Dear colleague,

Symmetry-breaking defects above a structural transition can produce scattering at zero frequency transfer in two ways. If they are frozen, they add a strictly elastic term whose profile in wavevector is a squared Lorentzian. If they relax, they add a central line of finite width and take their intensity share from a definite ratio of two frequencies. I derive both results from one Hamiltonian, so that the two can be compared with the same defect strength, and then put in numbers for a model of SrTiO$_3$ with oxygen vacancies.

## 1. Premises and conventions

**The lattice.** Take $N$ cubic cells of edge $a$ at positions $\mathbf R_j$. The order parameter is a staggered displacement with one component: $u_j$ is the displacement in cell $j$ after the alternating sign of the ordered pattern has been divided out. With a mode mass $M$, define $\phi_j=\sqrt M\,u_j$ and

$$\phi_j=\frac1{\sqrt N}\sum_{\mathbf q}Q_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf R_j},\qquad Q_{-\mathbf q}=Q_{\mathbf q}^*.$$

The wavevector $\mathbf q$ is thus measured from the superlattice point. The lattice is harmonic, with temperature-dependent frequencies:

$$H_0=\frac12\sum_{\mathbf q}\left(|\dot Q_{\mathbf q}|^2+\omega_\infty^2(q)\,|Q_{\mathbf q}|^2\right),\qquad \omega_\infty^2(q)=v^2(\kappa^2+q^2).$$

Here $v$ is a stiffness velocity and $\kappa>0$ an inverse correlation length. The subscript $\infty$ marks the frequency which the lattice has when the defects cannot follow its motion.

**The defects.** A fraction $n$ of the cells holds a defect. I write $c_j=1$ for an occupied cell and $c_j=0$ for an empty one. Each defect has two equivalent states $\sigma_j=\pm1$ and pushes the order parameter one way or the other:

$$H_d=-h\sum_j c_j\sigma_j\phi_j,\qquad h=\frac f{\sqrt M},$$

where $f$ is the force on $u_j$. This linear coupling is what "symmetry-breaking" means here. The alternating sign of the pattern has been absorbed in $\sigma_j$.

**Statistics and damping.** The lattice is classical and in thermal equilibrium at temperature $T$. It has viscous damping $\Gamma>0$ with the thermal noise that belongs to it.

**Spectra.** Time dependence is $e^{-i\omega t}$, frequencies are angular, and widths are half-widths at half maximum. The quantity I call intensity is

$$S(q,\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\,\langle Q_{\mathbf q}(t)Q_{\mathbf q}^*(0)\rangle,\qquad S(q)=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(q,\omega)=\langle|Q_{\mathbf q}|^2\rangle .$$

Form factors and instrumental resolution are divided out.

## 2. Frozen defects

Let each $\sigma_j$ be fixed in time. Let the signs be independent of each other and of the positions, with both values equally likely. Inserting the Fourier sum into $H_d$ gives

$$H_d=-\sum_{\mathbf q}h_{\mathbf q}^*Q_{\mathbf q},\qquad h_{\mathbf q}=\frac h{\sqrt N}\sum_jc_j\sigma_j e^{-i\mathbf q\cdot\mathbf R_j}.$$

The potential energy is quadratic in $Q_{\mathbf q}$, so I complete the square:

$$\frac12\sum_{\mathbf q}\omega_\infty^2|Q_{\mathbf q}|^2-\sum_{\mathbf q}h_{\mathbf q}^*Q_{\mathbf q}
=\frac12\sum_{\mathbf q}\omega_\infty^2\left|Q_{\mathbf q}-\frac{h_{\mathbf q}}{\omega_\infty^2}\right|^2-\sum_{\mathbf q}\frac{|h_{\mathbf q}|^2}{2\omega_\infty^2}.$$

The last sum does not contain $Q$. The defects therefore shift the equilibrium position to $h_{\mathbf q}/\omega_\infty^2$ and leave the frequencies as they were.

Fluctuations about the shifted position follow from equipartition. The wavevectors $\mathbf q$ and $-\mathbf q$ share one complex coordinate, with potential energy $\omega_\infty^2|\Delta Q_{\mathbf q}|^2$. Its real and imaginary parts each carry $k_BT/2$, which gives $\langle|\Delta Q_{\mathbf q}|^2\rangle=k_BT/\omega_\infty^2$. The mean of $\Delta Q_{\mathbf q}$ is zero, so no cross term with the static shift survives.

Next comes the average over the signs, written with an overbar:

$$\overline{|h_{\mathbf q}|^2}=\frac{h^2}N\sum_{i,j}c_ic_j\,\overline{\sigma_i\sigma_j}\,e^{-i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}=\frac{h^2}N\sum_jc_j=nh^2 .$$

For $i\ne j$ the average of $\sigma_i\sigma_j$ vanishes, and for $i=j$ it is 1. The positions need not be random for this step, since the random signs suffice. Adding the two contributions,

$$\boxed{S(q)=\frac{k_BT}{v^2(\kappa^2+q^2)}+\frac{nh^2}{v^4(\kappa^2+q^2)^2}}$$

The first term is the thermal one. It is spread over the phonon spectrum, because with $\Gamma>0$ the correlation of $\Delta Q_{\mathbf q}$ decays to zero. The second term comes from a displacement that does not change with time. In the spectrum it stands as

$$S_{\rm el}(q,\omega)=2\pi\,\delta(\omega)\,\frac{nh^2}{\omega_\infty^4(q)},$$

which has no width.

Two consequences help in reading data. First, the thermal profile has half-width $\kappa$ in $q$. The elastic one falls to half when $(1+q^2/\kappa^2)^2=2$, hence at

$$q_{1/2}=\kappa\sqrt{\sqrt2-1},$$

which is narrower. Second, the ratio of elastic to thermal intensity at $q=0$ is $nh^2/(k_BT\,v^2\kappa^2)$, so it grows when $\kappa$ falls at fixed temperature.

In real space the squared Lorentzian corresponds to an exponentially decaying correlation of the static displacements. Extending the quadratic dispersion to all $q$ and using $a^3$ as the cell volume,

$$\overline{\langle\phi_0\rangle\langle\phi_{\mathbf R}\rangle}=a^3\int\frac{d^3q}{(2\pi)^3}\,\frac{nh^2e^{i\mathbf q\cdot\mathbf R}}{v^4(\kappa^2+q^2)^2}=\frac{a^3nh^2}{8\pi v^4\kappa}\,e^{-\kappa R}.$$

At $R=0$ this is the mean-square static displacement. Dividing by $M$ to return to $u$, and using $h^2=f^2/M$,

$$u_{\rm st}^2=\frac{a^3nf^2}{8\pi M^2v^4\kappa}.$$

## 3. Defects that relax

Now let each defect hop between its two states. At a local displacement $\phi_j$ their energies are $\mp h\phi_j$. I take the rate for leaving state $\sigma$ as

$$W(\sigma\to-\sigma)=\frac1{2\tau}\left(1-\sigma\tanh\frac{h\phi_j}{k_BT}\right).$$

The ratio of the two rates is $e^{2h\phi_j/k_BT}$, which is the Boltzmann factor for the energy difference $2h\phi_j$, so detailed balance holds. A hop changes $\sigma$ by $-2\sigma$. With $\sigma^2=1$, the mean therefore obeys

$$\frac{d\langle\sigma_j\rangle}{dt}=-\frac1\tau\left(\langle\sigma_j\rangle-\tanh\frac{h\phi_j}{k_BT}\right).$$

I need the linear response, for which I use a mean-field premise. Each defect is driven by the average displacement wave $Q_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_j}/\sqrt N$. Scattering into other wavevectors, and the reaction of a defect on itself, are left out. To first order $\tanh x=x$, and at frequency $\omega$ the rate equation gives

$$\langle\sigma_j\rangle=\frac{h}{k_BT}\,\frac{1}{1-i\omega\tau}\,\frac{Q_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_j}}{\sqrt N}.$$

The defects push back on the lattice with the force $h_{\mathbf q}$ of Section 2. Inserting $\langle\sigma_j\rangle$, the phase factors cancel cell by cell:

$$\langle h_{\mathbf q}\rangle=\frac{h^2}{k_BT}\,\frac{Q_{\mathbf q}}{1-i\omega\tau}\,\frac1N\sum_jc_j=\frac{\delta^2}{1-i\omega\tau}\,Q_{\mathbf q},\qquad \boxed{\delta^2=\frac{nh^2}{k_BT}}$$

The equation of motion with a small external force $F_{\mathbf q}$ is

$$-\omega^2Q_{\mathbf q}=-\omega_\infty^2Q_{\mathbf q}+i\omega\Gamma Q_{\mathbf q}+\frac{\delta^2}{1-i\omega\tau}Q_{\mathbf q}+F_{\mathbf q}.$$

The susceptibility $\chi=Q_{\mathbf q}/F_{\mathbf q}$ therefore satisfies

$$\boxed{\chi^{-1}(\omega)=\omega_\infty^2-\omega^2-i\Gamma\omega-\frac{\delta^2}{1-i\omega\tau}}$$

At $\omega=0$ the defects follow completely and $\chi^{-1}(0)=\omega_0^2$, with

$$\omega_0^2=\omega_\infty^2-\delta^2 .$$

**Stability.** Put $s=-i\omega$. The poles of $\chi$ are the roots of

$$D(s)=\tau s^3+(1+\Gamma\tau)s^2+(\Gamma+\omega_\infty^2\tau)s+\omega_0^2 .$$

By the Routh–Hurwitz criterion all three roots have negative real parts if the coefficients are positive and $(1+\Gamma\tau)(\Gamma+\omega_\infty^2\tau)>\tau\omega_0^2$. The difference of the two sides is $\Gamma+\Gamma^2\tau+\Gamma\omega_\infty^2\tau^2+\delta^2\tau$, which is positive. The one condition left is $\omega_0^2>0$. As $\omega_\infty^2$ rises with $q$, it is first violated at $q=0$. The transition of this model thus lies where $\omega_0(q=0)$ vanishes. At that point $\omega_\infty$ is still equal to $\delta$.

## 4. The spectrum and its central line

The classical fluctuation–dissipation theorem gives $S(q,\omega)=(2k_BT/\omega)\,\mathrm{Im}\,\chi(\omega)$. Separating real and imaginary parts of $\chi^{-1}$,

$$S(q,\omega)=\frac{2k_BT\,\Gamma_{\!\omega}}{\left(\omega_\infty^2-\omega^2-\dfrac{\delta^2}{1+\omega^2\tau^2}\right)^2+\omega^2\Gamma_{\!\omega}^2},\qquad \Gamma_{\!\omega}=\Gamma+\frac{\delta^2\tau}{1+\omega^2\tau^2}.$$

In the stable range $\chi$ is analytic for $\mathrm{Im}\,\omega\ge0$ and vanishes at large $|\omega|$. The Kramers–Kronig relation at zero frequency then fixes the total:

$$S(q)=k_BT\,\chi(0)=\frac{k_BT}{\omega_0^2}.$$

To separate the central line, let $\tau\to\infty$ with $\omega_\infty$, $\Gamma$ and $\delta$ fixed. There are two frequency ranges.

**Frequencies of order $1/\tau$.** Write $\omega=x/\tau$ and hold $x$ fixed. The terms $\omega^2$ and $\Gamma\omega$ tend to zero, and

$$\chi\to\frac{1-ix}{\omega_\infty^2(1-ix)-\delta^2}=\frac1{\omega_\infty^2}+\frac{\delta^2}{\omega_\infty^2}\,\frac1{\omega_0^2-ix\,\omega_\infty^2}.$$

The first term is real and adds no intensity here. The second is a Debye relaxation, $\dfrac{\delta^2}{\omega_\infty^2\omega_0^2}\,\dfrac1{1-i\omega/\gamma}$, with

$$\boxed{\gamma=\frac{\omega_0^2}{\omega_\infty^2\,\tau}}$$

Its spectrum is a Lorentzian,

$$S_c(q,\omega)=\frac{k_BT\,\delta^2}{\omega_\infty^2\omega_0^2}\,\frac{2\gamma}{\omega^2+\gamma^2},$$

and since $\int d\omega\,2\gamma/(\omega^2+\gamma^2)=2\pi$, its integrated intensity is $k_BT\delta^2/(\omega_\infty^2\omega_0^2)$.

**Fixed frequencies $\omega\neq0$.** Now $\delta^2/(1-i\omega\tau)\to0$. What remains is a damped oscillator of frequency $\omega_\infty$. By the same sum rule, with $\delta=0$, its integrated intensity is $k_BT/\omega_\infty^2$.

The two parts exhaust the total:

$$\frac{k_BT}{\omega_\infty^2}+\frac{k_BT\,\delta^2}{\omega_\infty^2\omega_0^2}=\frac{k_BT}{\omega_\infty^2}\,\frac{\omega_0^2+\delta^2}{\omega_0^2}=\frac{k_BT}{\omega_0^2}.$$

No intensity is left for any range between them. Dividing the central part by the total gives its share,

$$\boxed{\frac{S_c(q)}{S(q)}=\frac{\delta^2}{\omega_\infty^2}}$$

As the transition is approached, $\omega_0\to0$ at $q=0$. The share tends to 1, the width $\gamma$ tends to zero, and the phonon frequency $\omega_\infty$ stops at $\delta$. The narrowing happens at fixed $\tau$. The individual defects do not slow down, while their collective relaxation does, because the restoring force on the combined motion of lattice and defects vanishes.

## 5. Frozen and relaxing defects side by side

With $k_BT\delta^2=nh^2$ the two central intensities become

$$S_{\rm el}(q)=\frac{nh^2}{\omega_\infty^4(q)},\qquad S_c(q)=\frac{nh^2}{\omega_\infty^2(q)\,\omega_0^2(q)} .$$

They agree to first order in $n$. Beyond that, relaxing defects give more, by the factor $\omega_\infty^2/\omega_0^2>1$, even if $\tau$ is so long that the line looks elastic. The reason lies in the statistics of the signs. Slow defects in equilibrium displace the lattice by $h_{\mathbf q}/\omega_\infty^2$, just as frozen ones do, so $S_c=\langle|h_{\mathbf q}|^2\rangle/\omega_\infty^4$. Comparison with the formula above yields

$$\langle|h_{\mathbf q}|^2\rangle=nh^2\,\frac{\omega_\infty^2}{\omega_0^2}.$$

The lattice has aligned the defects with one another, whereas the frozen signs were independent by premise.

The wavevector profile carries the same information. Let $\kappa_0^2=\kappa^2-\delta^2/v^2$, so that $\omega_0^2(q)=v^2(\kappa_0^2+q^2)$. Then

$$S_c(q)=\frac{nh^2}{v^4(\kappa^2+q^2)(\kappa_0^2+q^2)},\qquad \gamma(q)=\frac1\tau\,\frac{\kappa_0^2+q^2}{\kappa^2+q^2}.$$

This is a product of two different Lorentzians in place of a square. For $q\gg\kappa$ both kinds of defect give the same tail $nh^2/(v^4q^4)$. The line is narrowest at $q=0$ and its width rises towards $1/\tau$ at large $q$.

## 6. Numbers for a model of SrTiO$_3$ with oxygen vacancies

For the cell edge I take the compiled room-temperature lattice constant of cubic SrTiO$_3$, 3.905 Å (listed by Yubo Zhang 2017), and keep it at the lower temperatures below. Everything else about the crystal and its vacancies is assumed:

- a transition temperature $T_c$ of 105 K, reached with the defects present;
- a vacancy fraction $n$ of 0.01 per cell, each vacancy being a two-state defect with force $f$ of 0.03 eV/Å;
- a mode mass $M$ of 16 amu and a stiffness velocity $v$ of 5000 m/s;
- a hopping time $\tau$ of 1 ns and a phonon damping $\hbar\Gamma$ of 0.3 meV;
- a linear law $\omega_\infty^2=\alpha(T-T_b)$ at $q=0$, with $\hbar^2\alpha$ equal to 0.09 meV$^2$/K.

The temperature $T_b$ follows from these. Write $\delta^2=C/T$ with $C=nf^2/(Mk_B)$. The condition $\omega_0^2(T_c)=0$ reads $\alpha(T_c-T_b)=C/T_c$, so

$$T_b=T_c-\frac{C}{\alpha T_c},$$

which is 102.1 K. The relaxing defects have raised the transition of the model by 2.89 K.

Now take $T$ equal to 110 K and $q=0$. The three energies are

- $\hbar\omega_\infty$ = 0.843 meV,
- $\hbar\delta$ = 0.498 meV,
- $\hbar\omega_0$ = 0.680 meV.

The phonon quantum $\hbar\omega_\infty$ is below a tenth of $k_BT$, in line with the classical premise.

**If the vacancies relax**, the central line holds a share $\delta^2/\omega_\infty^2$ of 0.349 of the total intensity. Its half-width $\gamma$ is 6.51 × 10⁸ s$^{-1}$, or 4.28 × 10⁻⁴ meV as an energy.

These two values can be checked against the full cubic $D(s)$, without the limit $\tau\to\infty$. Its real root between $-1/\tau$ and 0 gives a half-width of 6.50 × 10⁸ s$^{-1}$, which agrees with $\gamma$ to within one part in a thousand. For the weight, note that the classical theorem reads $\chi(t)=-\dot C_Q(t)/k_BT$ for $t>0$, where $C_Q(t)$ is the correlation function of $Q_{\mathbf q}$. A pole $s_1$ of $\chi$ with residue $\rho$ in $s$ thus contributes $-k_BT\rho/s_1$ to $C_Q(0)$. For the central pole this is a share of 0.350 of the total.

**If the same vacancies are frozen** with independent signs, and $\omega_\infty$ is the same, the line has no width. The ratio of elastic to thermal intensity is then 0.349. For relaxing vacancies the corresponding ratio of central to phonon intensity is $\delta^2/\omega_0^2$, or 0.537. The elastic profile has a correlation length $1/\kappa$ of 39.1 Å, or 10.0 cells, and a half-width $q_{1/2}$ of 0.0165 Å$^{-1}$. The root-mean-square static displacement $u_{\rm st}$ is 0.00696 Å.

The comparison of frozen and relaxing vacancies at the same $\omega_\infty$ is plotted against temperature as the ratio of central to phonon intensity at $q=0$, with $n$ fixed at 0.01 and $f$ at 0.03 eV/Å. The two ratios lie close together at 125 K and separate on cooling. Towards $T_c$ the frozen ratio approaches 1, while the relaxing one grows without bound because $\omega_0$ vanishes there.

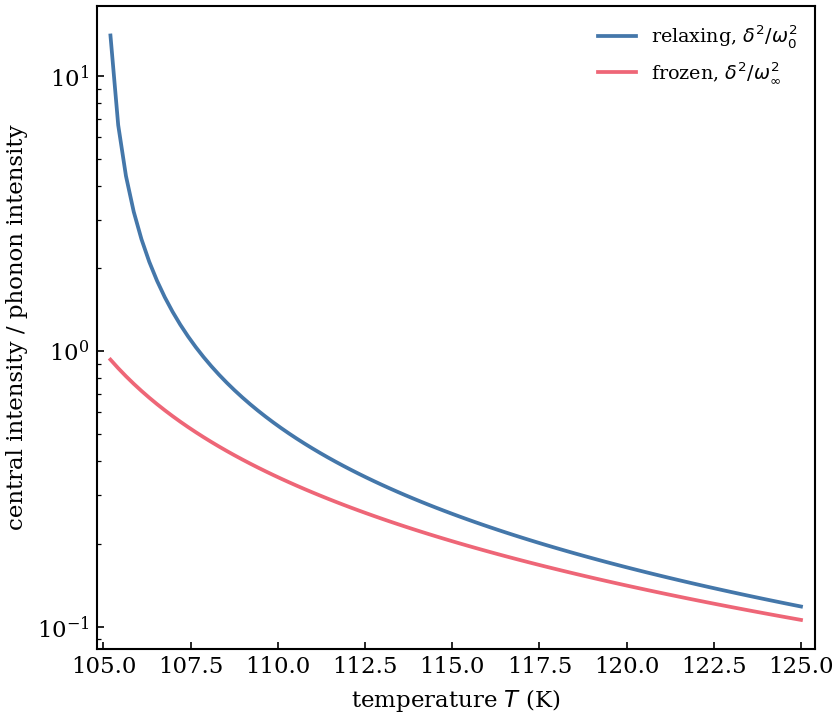

The temperature dependence for relaxing vacancies, again at $q=0$, follows from the same formulas:

| $T$ (K) | $\hbar\omega_\infty$ (meV) | central share | $\gamma$ (s$^{-1}$) |
|---|---|---|---|
| 106 | 0.591 | 0.736 | 2.64 × 10⁸ |
| 110 | 0.843 | 0.349 | 6.51 × 10⁸ |
| 125 | 1.44 | 0.106 | 8.94 × 10⁸ |

On cooling towards $T_c$ the central line gains share and narrows, although $\tau$ is the same in every row. The sum of the central share and $\gamma\tau$ is 1 at each temperature, because $\delta^2+\omega_0^2=\omega_\infty^2$. A measured share and a measured width at one temperature therefore determine the hopping time of the defects in this model:

$$\tau=\frac1\gamma\left(1-\frac{S_c}{S}\right).$$